HINSHELWOOD ACTIVATION RATE AND LOW-PRESSURE ACTIVATION ENERGY

QUESTION

A gas A is dilute in an inert ideal bath gas M of number density n and temperature T. A molecule of A consists of s classical harmonic oscillators, where s is a positive whole number. Its vibrational energy E is measured from the potential minimum. The molecule can react when E exceeds a threshold E₀ > 0 and cannot react otherwise. It gains and loses vibrational energy in collisions with M, which are counted as those of hard spheres with contact distance d and reduced mass μ. The quantities s, E₀, d and μ and the oscillator frequencies do not depend on T. The collisions are strong: the vibrational state after a collision is independent of the state before it.

Conventions. Boltzmann's constant is k, and energies are per molecule. Z is the collision rate coefficient, a volume per unit time, and every molecule of A is assigned the same collision frequency ν = Zn. The number of A molecules decays with the first-order coefficient kᵤ. The activation rate coefficient k₁ is the limit of kᵤ/n as n → 0. The low-pressure activation energy is taken at fixed concentration n, so that

Eₐ = kT² d(ln k₁)/dT.   (1)

Square brackets after ∫ or Σ give the limits. Two abbreviations are used throughout:

b = E₀/kT,   r = (s − 1)/b.

(a) From the density of states and a master equation, show that for E₀ ≫ skT

k₁ ≈ Z (E₀/kT)^(s−1) exp(−E₀/kT)/(s − 1)!,   (2)

Eₐ ≈ E₀ − (s − 3/2)kT,   (3)

and bound the remainders.

(b) Obtain both results again by counting collisions and averaging energies, without the density of states of the molecule and without differentiating (2).

(c) State what each route assumes.

(d) Evaluate the results for a model deposition precursor diluted in argon at 770 K. Take the assumed parameters E₀ = 2.5 eV, d = 0.4 nm, a precursor mass of 60 amu, and s = 10, 11 and 12. The mass of argon is given as 40 amu.

SOLUTION

(a) ROUTE A: DENSITY OF STATES AND MASTER EQUATION

Step A1. Density of states.

In mass-weighted normal coordinates ξᵢ, with momenta pᵢ and angular frequencies ωᵢ, the vibrational energy is

E = ½ Σ[i = 1..s] (pᵢ² + ωᵢ²ξᵢ²).

In the variables pᵢ and ωᵢξᵢ, the states with energy below E fill a ball of radius (2E)^(1/2) in 2s dimensions, whose volume is π^s (2E)^s/s!. Returning to the coordinates ξᵢ divides this volume by ω₁⋯ωₛ. With one state per phase volume (2πħ)^s, the number of states below E and its derivative, the density of states, are

W(E) = E^s/(s! ħω₁⋯ħωₛ),

ρ(E) = E^(s−1)/((s − 1)! ħω₁⋯ħωₛ).

Step A2. Thermal distribution.

The integral of ρ(E) exp(−E/kT) over all E ≥ 0 is (kT)^s/(ħω₁⋯ħωₛ). The frequencies therefore cancel from the normalised Boltzmann distribution,

f(E) = E^(s−1) exp(−E/kT)/((s − 1)! (kT)^s).   (4)

The thermal fraction above the threshold is

P = ∫[E₀, ∞] f(E) dE,   0 < P < 1.

Step A3. Collision rate coefficient.

A pair with relative speed v sweeps out the volume πd²v per unit time. Averaging over the Maxwell distribution of relative speeds gives

Z = πd² ∫[0, ∞] 4π (μ/(2πkT))^(3/2) v³ exp(−μv²/(2kT)) dv = πd² (8kT/(πμ))^(1/2).   (5)

Thus Z is proportional to T^(1/2).

Step A4. Master equation and its low-pressure limit.

Let g(E) be the probability density of the energy after a collision. By the strong-collision premise it does not depend on the energy E′ before the collision. Detailed balance requires

ν f(E′) g(E) = ν f(E) g(E′),

and integration over E′ gives g(E) = f(E).

Let κ(E) be the microcanonical rate coefficient of reaction. It is zero up to E₀, positive above E₀, and independent of n. Let c(E, t) dE be the number of molecules with energy in dE, and N(t) the integral of c over E. Collisions remove molecules from each energy at the frequency ν and redistribute them according to f, so

∂c/∂t = ν f N − ν c − κ c.   (6)

We identify kᵤ with the decay coefficient of the positive solution that keeps its shape, c ∝ exp(−kᵤt). With y = kᵤ/ν, equation (6) becomes

c = f N/(1 − y + κ/ν).

Positivity below the threshold requires y < 1. Integrating over E and dividing by N gives the condition that fixes y:

1 = (1 − P)/(1 − y) + ∫[E₀, ∞] f(E) dE/(1 − y + κ(E)/ν).   (7)

The right side increases with y. At y = 0 it is smaller than (1 − P) + P = 1. At y = P it exceeds 1, because its first term equals 1. Hence (7) has one root with y < 1, and that root lies between 0 and P.

Now let n, and with it ν, tend to zero. The integrand in (7) is bounded by f/(1 − P) and tends to zero at every E > E₀. By the dominated convergence theorem the integral vanishes in the limit, which leaves 1 − y = 1 − P. Therefore y → P, and since kᵤ/n = Zy,

k₁ = ZP.   (8)

The function κ(E) has dropped out of the limit.

Step A5. The threshold integral.

Insert (4) into P and substitute E = kT(b + u), so that u is the energy above the threshold in units of kT. Taking the factor b^(s−1) exp(−b) outside the integral gives

k₁ = Z b^(s−1) exp(−b) S/(s − 1)!,   (9)

S = ∫[0, ∞] (1 + u/b)^(s−1) exp(−u) du.   (10)

Expand the bracket by the binomial theorem. The integral of u^m exp(−u) is m!, so

S = Σ[m = 0..s−1] tₘ,   tₘ = (s − 1)!/((s − 1 − m)! b^m).   (11)

The first two terms are t₀ = 1 and t₁ = r. For u ≥ 0 we have 1 ≤ 1 + u/b ≤ exp(u/b), so the factor (1 + u/b)^(s−1) in (10) lies between 1 and exp(ru). For r < 1 integration then yields

1 ≤ S ≤ 1/(1 − r).   (12)

The condition E₀ ≫ skT implies r ≪ 1. Then S tends to 1, and (9) becomes

k₁ ≈ Z (E₀/kT)^(s−1) exp(−E₀/kT)/(s − 1)!,

which is (2). By (12), this expression falls short of (9) by the fraction 1 − 1/S, which is at most r.

Step A6. The activation energy.

By (5) and (9),

ln k₁ = constant + ½ ln T + (s − 1) ln b − b + ln S.

Since db/dT = −b/T, the operator kT² d/dT acts on a function of b as −kT b d/db. The four terms that depend on T contribute, in order, kT/2, −(s − 1)kT, E₀ and δ kT, where

δ = −b d(ln S)/db = (1/S) Σ[m = 0..s−1] m tₘ.   (13)

The second form follows because tₘ is proportional to b^(−m). Adding the contributions gives

Eₐ = E₀ − (s − 3/2)kT + δ kT.   (14)

To bound δ, differentiate (10) under the integral sign:

δ S = r ∫[0, ∞] u (1 + u/b)^(s−2) exp(−u) du.

The integrand is not negative and is at most u exp(−(1 − r)u). With S ≥ 1 this gives, for r < 1,

0 ≤ δ ≤ r/(1 − r)².

Thus δ tends to zero with r, and (14) becomes

Eₐ ≈ E₀ − (s − 3/2)kT,

which is (3).

(b) ROUTE B: COUNTING AND ENERGY AVERAGES

Step B1. Reaction as a sequence of trials.

Let the collisions of one molecule form a Poisson stream in time with frequency ν. Let each collision leave the s oscillators in independent thermal states. Impose the low-pressure limit by the premise that a molecule left above E₀ reacts before its next collision, with a delay that vanishes on the time scale 1/ν.

Each collision is then an independent trial, which leads to reaction with the probability P that the s thermal energies add up to more than E₀. A molecule that starts below the threshold survives ℓ collisions with probability (1 − P)^ℓ. Weighting this with the Poisson probability of ℓ collisions in the time t gives the survival probability

Σ[ℓ = 0..∞] exp(−νt) (νt)^ℓ (1 − P)^ℓ/ℓ! = exp(−νt) exp(νt(1 − P)) = exp(−νPt).

The decay is of first order with kᵤ = νP, so k₁ = ZP. Here Z is the thermal mean of πd²v, with v the relative speed of the colliding pair.

Step B2. The energy of one oscillator.

The orbit of one oscillator with energy ε and angular frequency ω is an ellipse that encloses the phase area 2πε/ω. Equal intervals of energy therefore hold equal phase areas. With the Boltzmann weight, the reduced energy x = ε/kT has the probability density exp(−x) for x ≥ 0, whatever the frequency. Its mean is 1, and the probability that it exceeds a value a is exp(−a).

This distribution has no memory. Given that x exceeds a, the probability that it exceeds a + z is

exp(−a − z)/exp(−a) = exp(−z).

The overshoot beyond a thus has the same distribution as x itself, and its mean is also 1.

Step B3. The probability of success.

Lay the reduced energies x₁, …, xₛ end to end along an axis, and put a mark at the end of each step:

Xⱼ = x₁ + … + xⱼ,   X₀ = 0.

A trial succeeds when the last mark Xₛ lies beyond b. The successful trials fall into mutually exclusive classes j = 0, 1, …, s − 1, where class j has j marks between 0 and b and the next mark beyond b.

The change of variables from steps to marks has unit Jacobian. The joint density of the first j marks is therefore the product of the densities of their steps, exp(−Xⱼ). The next step passes b with probability exp(−(b − Xⱼ)). The product of these two factors is exp(−b), wherever the j marks lie.

The marks range over the ordered region 0 < X₁ < … < Xⱼ < b. This region is one of the j! congruent parts of a cube of side b in j dimensions, so its volume is b^j/j!. The probability of class j, and the total probability of success, are

qⱼ = b^j exp(−b)/j!,   P = Σ[j = 0..s−1] qⱼ.   (15)

Step B4. The leading class.

Neighbouring classes have the ratio qⱼ₋₁/qⱼ = j/b, which is at most r. For r < 1, comparison with a geometric series gives

qₛ₋₁ ≤ P ≤ qₛ₋₁/(1 − r).

For r ≪ 1 the class j = s − 1 therefore carries all but a fraction of at most r of the probability, and

k₁ ≈ Z qₛ₋₁ = Z (E₀/kT)^(s−1) exp(−E₀/kT)/(s − 1)!.

This is (2).

Step B5. The activation energy as a difference of mean energies.

Let η = μv²/2 be the energy of relative translation, and H = E + η. Let θ equal 1 for E > E₀ and 0 otherwise, and write ⟨ ⟩ for the canonical average with weight exp(−H/kT). Translation and vibration are independent under this weight, so

k₁ = ZP = ⟨πd²v⟩⟨θ⟩ = ⟨G⟩,   G = πd²vθ.

With dΓ the element of phase volume,

⟨G⟩ = ∫ G exp(−H/kT) dΓ / ∫ exp(−H/kT) dΓ.

Neither G nor H contains T, and kT² d/dT applied to exp(−H/kT) multiplies it by H. Definition (1) thus gives Tolman's relation,

Eₐ = ⟨GH⟩/⟨G⟩ − ⟨H⟩.   (16)

Because G is a product of a translational and a vibrational factor, (16) separates into two differences:

Eₐ = (η* − ⟨η⟩) + (E* − ⟨E⟩).   (17)

Here η* is the mean of η weighted with v, and E* is the mean vibrational energy of the successful trials.

Step B6. The four means.

The Maxwell density of η is proportional to η^(1/2) exp(−η/kT), which has the mean ⟨η⟩ = (3/2)kT. Weighting with v, which is proportional to η^(1/2), changes the density to one proportional to η exp(−η/kT), which has the mean η* = 2kT.

Each oscillator has the mean energy kT by Step B2, so ⟨E⟩ = skT.

To find E*, take a trial of class j. The step that crosses b overshoots it by 1 on average, because the distribution has no memory. A further s − 1 − j steps follow, each unconstrained and of mean 1. The last mark therefore lies on average at b + 1 + m, where m = s − 1 − j. Among the successful trials, the value m has the probability wₘ = qₛ₋₁₋ₘ/P. Hence

E* = E₀ + (1 + m*)kT,   m* = Σ[m = 0..s−1] m wₘ.   (18)

Step B7. The result and its remainder.

Insert the four means into (17):

Eₐ = (2 − 3/2)kT + E₀ + (1 + m*)kT − skT = E₀ − (s − 3/2)kT + m* kT.   (19)

By Step B4, wₘ₊₁ ≤ r wₘ, where wₛ = 0. With both sums running from m = 0 to s − 1,

m* = Σ (m + 1) wₘ₊₁ ≤ r Σ (m + 1) wₘ = r(m* + 1).

For r < 1 it follows that

0 ≤ m* ≤ r/(1 − r).   (20)

Thus m* tends to zero with r, and (19) becomes (3). The 3/2 in (3) is the sum of two parts: 1 from the mean excess energy above the threshold, and 1/2 from the weighting of collisions by their speed. The term −skT subtracts the thermal energy that the oscillators hold on average.

Agreement of the routes. Equations (11) and (15) give qₛ₋₁₋ₘ/qₛ₋₁ = tₘ. Hence P = qₛ₋₁S, wₘ = tₘ/S and m* = δ. The two routes agree for every b > 0, remainders included, and the tighter bound (20) holds for δ as well.

(c) WHAT EACH ROUTE ASSUMES

Premises common to both routes.

1. The vibrations are classical and harmonic, and s does not depend on energy or temperature.
2. There is a sharp threshold E₀ for the total vibrational energy, independent of T. The way that energy is shared among the oscillators does not decide whether the molecule can react.
3. The bath is thermal, and A is dilute, so that the collisions counted are those with M.
4. The collisions are strong, and their frequency ν does not depend on the state of the molecule.
5. The cross-section πd² is constant, and the temperature derivative is taken at fixed n.
6. The short forms (2) and (3) need r ≪ 1. The bounds need r < 1. The full forms (9) and (14) hold for every b > 0.

Further premises of Route A.

Route A assumes detailed balance, and deduces from it that the energy after a collision is thermal. It assumes a rate coefficient κ(E) that is positive above the threshold, and it defines kᵤ by the shape-preserving solution of (6). The low-pressure limit is then derived from (7), which also shows that kᵤ < k₁n at every finite density.

The oscillators enter this route through the power law ρ ∝ E^(s−1) and in no other way. The integral (10) and the bounds of Steps A5 and A6 do not use the fact that s is a whole number. Route A therefore proves (2) and (3) for any density of states of this form with real s ≥ 1, with the gamma function Γ(s) in place of (s − 1)!.

Further premises of Route B.

Route B assumes Poisson statistics for the collision times, and it assumes that a collision leaves the oscillators with independent, exponentially distributed energies. It counts steps, so s must be a whole number. It uses no function κ(E). In its place stands the premise that an activated molecule reacts before its next collision, so this route assumes the low-pressure limit that Route A derives. Relation (16) needs G and H to be independent of T. The power law Z ∝ T^(1/2) is not inserted, and its contribution kT/2 appears as η* − ⟨η⟩.

Consequences of premise 5.

If Z is proportional to T^γ instead, the first contribution in Step A6 becomes γkT, and Eₐ ≈ E₀ − (s − 1 − γ)kT. If the hard-sphere law is kept but the pressure is held fixed, n is proportional to 1/T. Then kᵤ = k₁n has one more factor 1/T, and

kT² ∂(ln kᵤ)/∂T at fixed pressure = Eₐ − kT ≈ E₀ − (s − 1/2)kT.   (21)

(d) THE MODEL PRECURSOR

The following values rest on the assumed parameters and belong to the model. At 770 K,

kT = 0.06635 eV,   b = 37.68,   exp(−b) = 4.34 × 10⁻¹⁷.

The reduced mass is the product of the two masses divided by their sum, μ = 24 amu. Equation (5) gives Z = 4.14 × 10⁻¹⁰ cm³/s.

Quantity | s = 10 | s = 11 | s = 12
r | 0.239 | 0.265 | 0.292
b^(s−1)/(s − 1)! | 4.22 × 10⁸ | 1.59 × 10⁹ | 5.44 × 10⁹
k₁ from (2), cm³/s | 7.57 × 10⁻¹⁸ | 2.85 × 10⁻¹⁷ | 9.77 × 10⁻¹⁷
S from (11) | 1.301 | 1.345 | 1.393
Bound 1/(1 − r) | 1.314 | 1.361 | 1.412
k₁ from (9), cm³/s | 9.85 × 10⁻¹⁸ | 3.84 × 10⁻¹⁷ | 1.36 × 10⁻¹⁶
Eₐ from (3), eV | 1.936 | 1.870 | 1.803
δ from (13) | 0.289 | 0.331 | 0.375
Bound r/(1 − r) | 0.314 | 0.361 | 0.412
Eₐ from (14), eV | 1.955 | 1.892 | 1.828

In all three columns r < 1, and S and δ lie within the bounds (12) and (20). The second row is the factor by which (2) exceeds the one-oscillator value Z exp(−b). Going from s to s + 1 oscillators multiplies (2) by b/s and lowers (3) by kT.

The plot below shows the full activation energy (14) and its short form (3) against temperature for s = 10 and s = 12, with E₀ held at 2.5 eV. The short form falls from the threshold along a straight line of slope −(s − 3/2)k, and the full form lies above it by δkT, a gap that widens as T or s increases. At the marked model temperature of 770 K the two forms are still close.

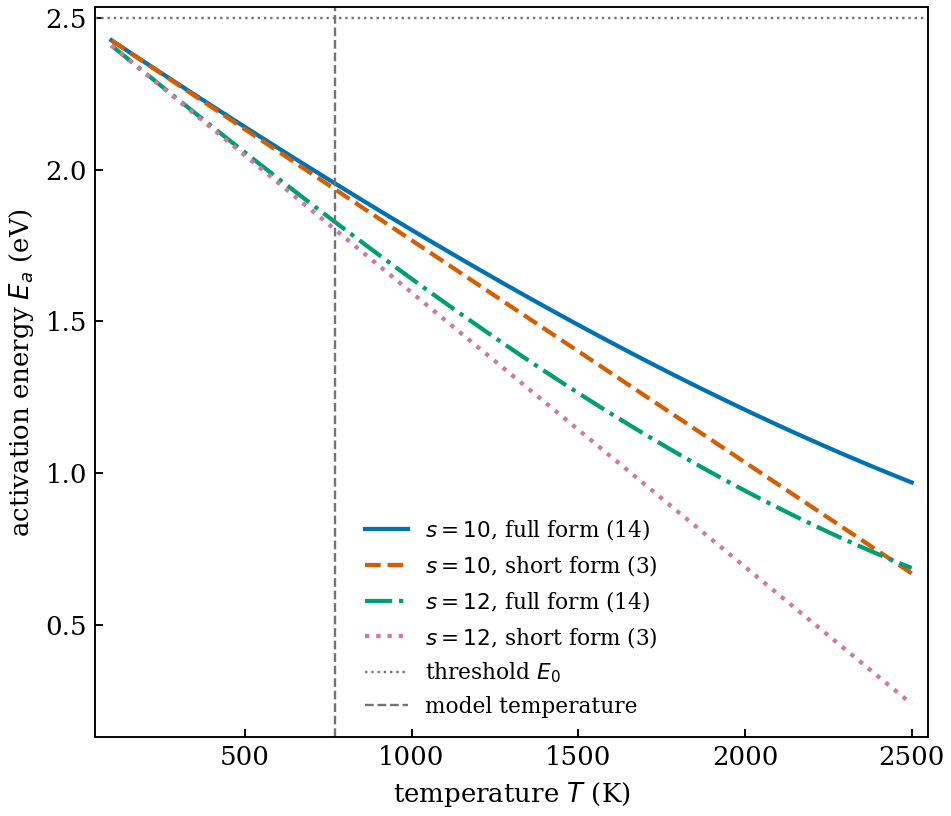

For s = 12, the short form (2) lies 28 % below the full rate coefficient (9). The short form (3) lies 1.4 % below the full activation energy (14), a smaller relative error. The full activation energy is 0.672 eV below the threshold, and by (21) its counterpart at fixed pressure is 1.762 eV.